SOLUTION: WKB TRANSMISSION THROUGH A SMOOTH BARRIER

Question. An electron of energy E meets a smooth barrier U(x) with two well separated linear turning points. Derive its transmission probability T from the connection formulas, state the premises, and evaluate T for a model source-drain barrier of a 7 nm silicon MOSFET channel.

Answer. With θ = ∫κ dx taken between the turning points,

T = exp(−2θ) / [1 + ¼ exp(−2θ)]² ≈ exp(−2θ).

1. PREMISES AND CONVENTIONS

(a) The motion along x is coherent and elastic, and it separates from the transverse motion. E is the energy of the motion along x. A single parabolic band with constant effective mass m gives

−(ħ²/2m) ψ″ + U(x) ψ = E ψ,

where a prime denotes d/dx.

(b) U > E for x₁ < x < x₂, and U < E outside this interval. The local wave number and decay constant are

k(x) = √(2m[E − U(x)])/ħ outside,
κ(x) = √(2m[U(x) − E])/ħ inside.

(c) The time factor is exp(−iEt/ħ), so exp(+i∫k dx) moves to the right. The electron arrives from the left, and no wave arrives from the right.

(d) The slope of U is nonzero at x₁ and x₂. Around each point there is a zone in which U may be replaced by its tangent. This zone reaches places where the action ∫k dx or ∫κ dx, counted from the turning point, is much larger than one. Up to those places the replacement changes the action by much less than one.

(e) Outside the immediate neighbourhood of the turning points U varies slowly, in the sense made precise in Step 1.

2. DERIVATION

Step 1. The WKB waves and their condition.

Let ℓ = 1/κ inside the barrier and ℓ = 1/k outside. Inside, try

y = √ℓ exp(S), with S′ = 1/ℓ.

The first derivative is

y′ = [(√ℓ)′ + 1/√ℓ] exp(S).

In the second derivative the two terms containing ℓ′/ℓ^(3/2) enter with factors +½ and −½ and cancel. What remains is

y″ = [1/ℓ² + (√ℓ)″/√ℓ] y.

Since (√ℓ)″ = ℓ″/(2√ℓ) − ℓ′²/(4ℓ^(3/2)), this becomes

y″ = κ² (1 + q) y, with q = ½ ℓℓ″ − ¼ ℓ′².

The choice S′ = −1/ℓ gives the same equation. Outside the barrier, S′ = ±i/ℓ gives

y″ = −k² (1 − q) y.

The Schrödinger equation demands y″ = κ²y inside and y″ = −k²y outside. The trial functions therefore solve it when q can be dropped. Locally this is ensured by

|dℓ/dx| ≪ 1 and |ℓ d²ℓ/dx²| ≪ 1.

The error also accumulates along the path, so ∫|q| dx/ℓ ≪ 1 is imposed over each region where the waves are used. These three inequalities are the meaning of premise (e). Under them the general solution is a combination of

k^(−1/2) exp(±i∫k dx) outside and κ^(−1/2) exp(±∫κ dx) inside.

Step 2. The flux of a WKB wave.

The probability flux is J = (ħ/m) Im(ψ* ψ′). For ψ = A k^(−1/2) exp(±i∫k dx), the derivative of the real factor k^(−1/2) contributes nothing to the imaginary part. The derivative of the phase contributes ±k |A|²/k. Hence

J = ±ħ|A|²/m.

The factor k has dropped out, so T is the ratio of the squared coefficients |A|² of the transmitted and incident waves, even when k differs on the two sides.

Step 3. The equation near a turning point.

Let F be the magnitude of dU/dx at the turning point, and let d be the distance from it, positive towards the barrier. By premise (d), U − E = F d. With

β = (2mF/ħ²)^(1/3) and z = βd,

the Schrödinger equation becomes the Airy equation

d²ψ/dz² = z ψ.

Because it contains a second derivative and no first derivative, it has this form at both turning points, although d increases to the right at x₁ and to the left at x₂.

In this zone κ = β√z for z > 0 and k = β√|z| for z < 0. The action counted from the turning point is, on either side,

ζ = ∫₀^|z| √z′ dz′ = ⅔ |z|^(3/2).

Step 4. Where the Airy functions become WKB waves.

For the linear potential ℓ = 1/(β√z), and d/dx amounts to ±β d/dz. Then ℓ′² = 1/(4z³) and ℓℓ″ = 3/(4z³), so

q = 5/(16 z³) = 5/(36 ζ²).

Integrated from ζ outwards, q gives 5/(36ζ). The accumulated error is therefore small once ζ ≫ 1, which premise (d) allows within the linear zone. There the standard leading asymptotic forms of the Airy functions apply.

On the barrier side, z > 0:

Ai(z) ≈ exp(−ζ) / (2√π z^(1/4))
Bi(z) ≈ exp(+ζ) / (√π z^(1/4))

On the allowed side, z < 0:

Ai(z) ≈ sin(ζ + π/4) / (√π |z|^(1/4))
Bi(z) ≈ cos(ζ + π/4) / (√π |z|^(1/4))

Step 5. The connection formulas.

Let u = ∫k |dx| be the action from the turning point into the allowed region, and s = ∫κ |dx| the action from it into the barrier. In the linear zone both equal ζ. Also κ^(−1/2) = β^(−1/2) z^(−1/4), and likewise for k with |z|. Multiplying Ai by 2√(π/β) and Bi by √(π/β) gives

(A) 2 k^(−1/2) sin(u + π/4) ↔ κ^(−1/2) exp(−s)
(B) k^(−1/2) cos(u + π/4) ↔ κ^(−1/2) exp(+s)

Each line describes one solution of the Airy equation on its two sides. Beyond the linear zone the WKB waves of Step 1 continue both expressions, with u and s computed from the full potential.

Step 6. From the transmitted wave into the barrier.

To the right of x₂ there is one wave, moving to the right. Give it a coefficient of modulus one and a convenient phase:

ψ = k^(−1/2) exp[i(u₂ + π/4)], with u₂ = ∫k dx from x₂ to x.

Its real part is the left side of (B), and its imaginary part is half the left side of (A). Inside the barrier the wave is therefore

ψ = κ^(−1/2) [exp(η) + (i/2) exp(−η)], with η = ∫κ dx from x to x₂.

The flux confirms the factor ½. Write f = κ^(−1/2) exp(η) and g = ½ κ^(−1/2) exp(−η), so that ψ = f + ig and J = (ħ/m)(f g′ − g f′). The derivatives of κ^(−1/2) cancel. Since η′ = −κ, the remainder is 2κfg = 1. Thus J = ħ/m, the flux of the transmitted wave. The current in the barrier comes from the product of the two exponentials, and either of them alone would carry none.

Step 7. Across the barrier.

Let ξ = ∫κ dx from x₁ to x. By definition of θ,

ξ + η = θ.

Matching at both ends requires ξ ≫ 1 near the outer edge of the left linear zone and η ≫ 1 near that of the right one. Both zones fit into the barrier without overlap of their inner parts when θ ≫ 1, which is the meaning of "well separated". Inserting η = θ − ξ gives

ψ = κ^(−1/2) [exp(θ) exp(−ξ) + (i/2) exp(−θ) exp(ξ)].

Step 8. From the barrier to the incident side.

At x₁ the barrier action is s = ξ. Formula (A) continues the first term and formula (B) the second. With φ = u₁ + π/4 and u₁ = ∫k dx from x to x₁, the wave to the left of x₁ is

ψ = k^(−1/2) [2 exp(θ) sin φ + (i/2) exp(−θ) cos φ].

Use sin φ = [exp(iφ) − exp(−iφ)]/(2i) and cos φ = [exp(iφ) + exp(−iφ)]/2.

Coefficient of exp(−iφ): i exp(θ) + (i/4) exp(−θ)
Coefficient of exp(+iφ): −i exp(θ) + (i/4) exp(−θ)

Therefore

ψ = i k^(−1/2) { [exp(θ) + ¼ exp(−θ)] exp(−iφ) − [exp(θ) − ¼ exp(−θ)] exp(iφ) }.

Because du₁/dx = −k, the factor exp(−iφ) is the wave moving to the right, which is the incident one. The factor exp(iφ) belongs to the reflected wave.

Step 9. The transmission probability.

The transmitted coefficient has modulus one. By Step 2,

T = 1 / [exp(θ) + ¼ exp(−θ)]² = exp(−2θ) / [1 + ¼ exp(−2θ)]².

The reflection probability is

R = [exp(θ) − ¼ exp(−θ)]² / [exp(θ) + ¼ exp(−θ)]².

The squares of the sum and the difference differ by 4 · exp(θ) · ¼ exp(−θ) = 1. Hence R + T = 1, as flux conservation demands.

Step 10. The order to which T is determined.

The bracket in T differs from one by a small amount. Since 1 − (1 + a)^(−2) < 2a for a > 0, it lowers T by a relative amount below ½ exp(−2θ).

The first term dropped from the series of Bi on the barrier side is 5/(72ζ) relative to the leading one. The matching takes place at ζ < θ, so this term exceeds 5/(72θ). The product θ exp(−2θ) falls with θ for θ > ½, and at θ = 1 the value ½ exp(−2) is already below 5/72. For every θ ≥ 1 the dropped term thus exceeds the change made by the bracket.

The bracket preserves R + T = 1 within the connection formulas, but it is no controlled correction to T. To the order of this derivation

T ≈ exp(−2θ), for θ ≫ 1.

3. ILLUSTRATION: SOURCE-DRAIN BARRIER OF A 7 nm CHANNEL

The model. Without drain bias, let the conduction-band edge along the channel be

U(x) = V₀ / cosh²(x/w),

with energies counted from the band edge deep in the source. The barrier height V₀ = 0.4 eV, the electron energy E = 0.2 eV and the transport mass m = 0.2 electron masses are assumed. The channel length L = 7 nm is taken as the distance between the turning points. There cosh²(x/w) = V₀/E, so

w = L / [2 arcosh √(V₀/E)] = 3.97 nm.

The single-band premise. Let the valence-band edge run parallel to U, below it by the bulk silicon gap of 1.12 eV at 300 K (compiled value, Wing 2021). Its highest point then lies 0.72 eV below the source conduction-band edge. E lies above that edge, so the model has no valence state at this energy.

The action. Put K = √(2mV₀)/ħ, ε = E/V₀ and y = x/w. Then

θ = K w I(ε), with I(ε) = ∫ √(1/cosh² y − ε) dy between the zeros of the root.

Differentiate with respect to ε. The end points contribute nothing because the integrand vanishes there. With v = sinh y,

dI/dε = −½ ∫ dv / √(1 − ε − εv²) = −π / (2√ε).

The interval of integration shrinks to zero at ε = 1, so I(1) = 0. Integration from there gives

I(ε) = π (1 − √ε), θ = π K w (1 − √ε).

Numbers.

K = 1.45 nm⁻¹
K w = 5.75
θ = 5.29
T ≈ exp(−2θ) = 2.52 × 10⁻⁵

The bracket of Step 9 would lower this by a relative amount of 1.3 × 10⁻⁵.

The premises in this model. The magnitude of the slope of U at a turning point is F = 2E√(1 − ε)/w. Continued to the middle of the barrier, the linear law gives the action ζ = 2.67, and the full potential gives θ/2 = 2.65. Halfway between the middle and a turning point, at y = L/(4w),

|dℓ/dx| = tanh y / [K w cosh² y (1/cosh² y − ε)^(3/2)] = 0.32.

This is below one but not far below, so the result needs an independent check.

The check. The hypergeometric solution for this barrier gives, for 2Kw > 1, the known closed form

T_c = sinh²(πk₀w) / [sinh²(πk₀w) + cosh²(½π√(4K²w² − 1))], k₀ = √(2mE)/ħ.

Here T_c = 2.89 × 10⁻⁵, and exp(−2θ) is lower than this by 13 percent.

The difference has a simple origin. For large arguments, sinh² and cosh² become a quarter of the exponential of twice the argument. When the cosh² term dominates the denominator,

T_c ≈ exp[2πk₀w − π√(4K²w² − 1)].

Expanding the root as 2Kw − 1/(4Kw) and using k₀ = K√ε gives

T_c ≈ exp(−2θ) exp[π/(4Kw)].

The last factor is 1.15 here. It tends to one when Kw grows at fixed ε, which confirms both the exponent 2θ and the prefactor one.

The WKB transmission exp(−2θ) is compared with the closed form T_c through their ratio, plotted against the channel length L at fixed V₀ = 0.4 eV, E = 0.2 eV and m = 0.2 electron masses, so that w grows in proportion to L. The ratio stays below one over the plotted range and rises towards it as the channel becomes longer.

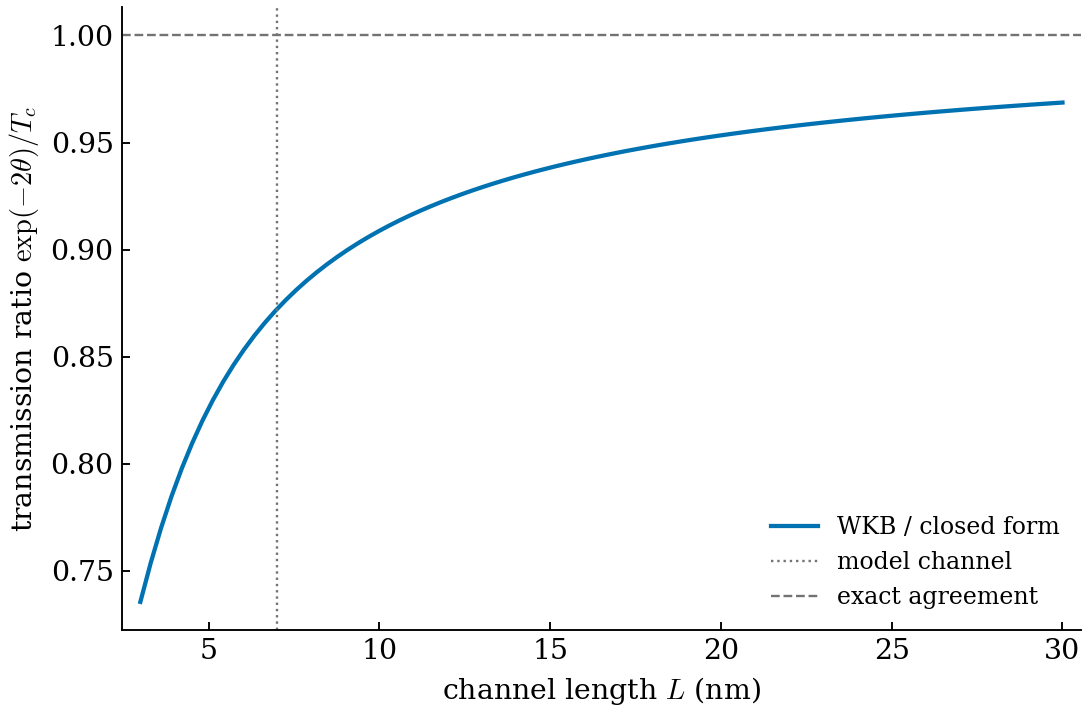

Result. For the assumed barrier, energy and mass, the WKB transmission of the 7 nm model channel is T ≈ 2.52 × 10⁻⁵.